Trap profile near the drain: what if the stress also shifts the local thresholds?

The formula under examination is N(x) = N0 (dI1/dVh)/(dI0/dVh), read at the place where the local threshold equals the high level Vh. The assumption I want to drop is that stress leaves the local thresholds where they were. In a p-channel transistor, hot electrons trapped in the oxide near the drain break it.

Conventions

The body is n-type. The low gate level is fixed and lets holes fill the traps everywhere, before and after stress. The high level Vh is varied. By "local threshold" I mean the gate voltage V0(x) above which electrons from the body fill the traps at x during the high phase. In this p-channel device it marks electron accumulation, not the hole inversion that turns the transistor on. I treat this edge as sharp.

The coordinate x runs along the channel towards the drain, and V0 rises strictly with x over the stretch I profile. N(x) is the number of traps per area that recombine one electron with one hole in each cycle. I take this count to be independent of Vh, and the fresh value N0 to be uniform.

I0 and I1 are the fresh and stressed currents of the drain half alone. For a device that starts symmetric and is stressed only in its drain half, the measured totals T0 and T1 give I0 = T0/2 and I1 = T1 − T0/2.

Where the assumption enters

With elementary charge q, pulse frequency f and channel width W, every place with threshold below Vh contributes:

I0(Vh) = q f W ∫ N0 Θ(Vh − V0(x)) dx
I1(Vh) = q f W ∫ N(x) Θ(Vh − V1(x)) dx

Here Θ is the unit step and V1(x) is the threshold after stress. Let x0 be the place where V0(x0) = Vh, and x1 the place where V1(x1) = Vh. If V1 also rises strictly, then

dI0/dVh = q f W N0 / V0′(x0)
dI1/dVh = q f W N(x1) / V1′(x1)

The formula therefore returns an apparent profile

M(x0) = N(x1) V0′(x0)/V1′(x1).

Setting V1 = V0 does two jobs at once: it makes x1 = x0, and it cancels the slopes. Without it, both the position and the height can be wrong.

The two errors are linked. Differentiating V1(x1) = V0(x0) gives dx1/dx0 = V0′(x0)/V1′(x1), so

M(x0) dx0 = N(x1) dx1.

The traps are counted correctly but assigned to the wrong places.

First correction

Write V1(x) = V0(x) + δ(x), with δ small and all functions smooth. Expanding V0(x1) + δ(x1) = V0(x0) to first order gives

x1 = x0 − s(x0), with s(x) = δ(x)/V0′(x).

The number of traps per width up to x1 is the number up to x0 minus s(x0) N(x0), to the same order. Its derivative with respect to x0 is M, hence

M(x) = N(x) − d/dx [ N(x) δ(x)/V0′(x) ] + O(δ²).

This is the first correction. Solved for the true profile, it reads

N(x) = M(x) + d/dx [ M(x) δ(x)/V0′(x) ] + O(δ²).

I need δ(x) from somewhere else to use it. The stressed curve I1(Vh) alone cannot supply it: for any smooth increasing map x1(x0), the choice N(x1) = M(x0)/(dx1/dx0) reproduces the same M.

Sign and size of δ

Let n(x) be the net number of trapped electrons per area added by stress, referred to the oxide–semiconductor interface. With one-dimensional electrostatics at each x and oxide capacitance per area C, the gate must rise by

δ(x) = q n(x)/C

to restore the same surface condition. So δ is positive, s is positive, and x0 lies closer to the drain than x1. Trapped electrons push the apparent profile towards the drain.

Numbers for a model p-channel transistor

All parameters here are assumed. The gate oxide is 10 nm thick with relative permittivity 3.9. The threshold V0 rises linearly at g = 10 mV/nm. Stress damage is centred at xc with Gaussian shape G(u) = exp(−u²/2), where u = (x − xc)/σ and σ = 20 nm. The trapped electrons follow n = np G with np = 5 × 10¹⁰ cm⁻², and the traps follow N = N0 + Np G with N0 = 2 × 10¹⁰ cm⁻² and Np = 2 × 10¹¹ cm⁻².

The peak threshold shift is δ0 = q np/C = 23.2 mV. Divided by g, it becomes a peak displacement s0 = 2.32 nm. The expansion parameter is a = s0/σ = 0.116.

The stressed threshold has slope V1′ = g(1 − a u G). Its minimum is at u = 1, where V1′/g = 1 − a exp(−1/2) = 0.930. This is positive, so V1 still rises strictly and the derivation holds.

For these shapes the first correction is

M − N = a u G (N0 + 2 Np G).

It vanishes at the centre, is negative on the channel side and positive on the drain side. At u = ±1 it amounts to ±13.1 percent of the local N.

To check the expansion I also solve u1 + a G(u1) = u0 and evaluate M = N(u1)/(1 − a u1 G(u1)) without expanding. In cm⁻²:

u0 = −1: true N 1.41 × 10¹¹; first order 1.23 × 10¹¹; unexpanded 1.25 × 10¹¹
u0 = 0: true N 2.20 × 10¹¹; first order 2.20 × 10¹¹; unexpanded 2.16 × 10¹¹
u0 = +1: true N 1.41 × 10¹¹; first order 1.60 × 10¹¹; unexpanded 1.62 × 10¹¹

At these three places the first-order result misses the unexpanded one by at most 1.90 percent of the true N.

The position u = (x − xc)/σ is varied in the plot of the true and apparent profiles, with a = 0.116, N0 = 2 × 10¹⁰ cm⁻² and Np = 2 × 10¹¹ cm⁻² held fixed. The unexpanded M lies below N on the channel side and above it over most of the drain side, so the whole peak appears moved towards the drain. The first-order curve stays close to the unexpanded one.

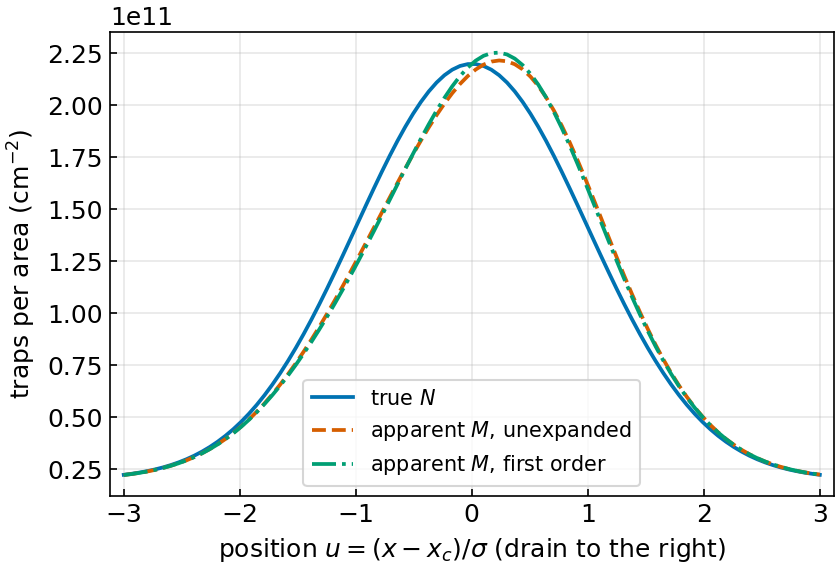

What survives, and what is spurious

For the integrals I extend the linear threshold and the Gaussians to all x. Since M dx0 = N dx1, and s vanishes at both ends, the total excess ∫(M − N0) dx equals ∫(N − N0) dx. The number of generated traps per width survives the threshold shift.

Their mean position does not. With x0 = x1 + s(x1) for a linear threshold, the first moment of the excess grows by ∫ s N dx. Dividing by the total excess gives the displacement of the mean:

Δx = s0 (N0/Np + 1/√2) = 1.87 nm towards the drain.

For linear V0 this holds without expanding in δ.

The last case I want on record is stress that traps electrons but creates no interface traps. Then N = N0, yet the formula returns M = N0/(1 − a u1 G(u1)). Its maximum comes from u1 = 1 and exceeds N0 by 7.57 percent. On the channel side M falls below N0, and the two areas cancel. In this model, a paired dip and rise with zero net area is therefore the signature of a threshold shift with no trap generation.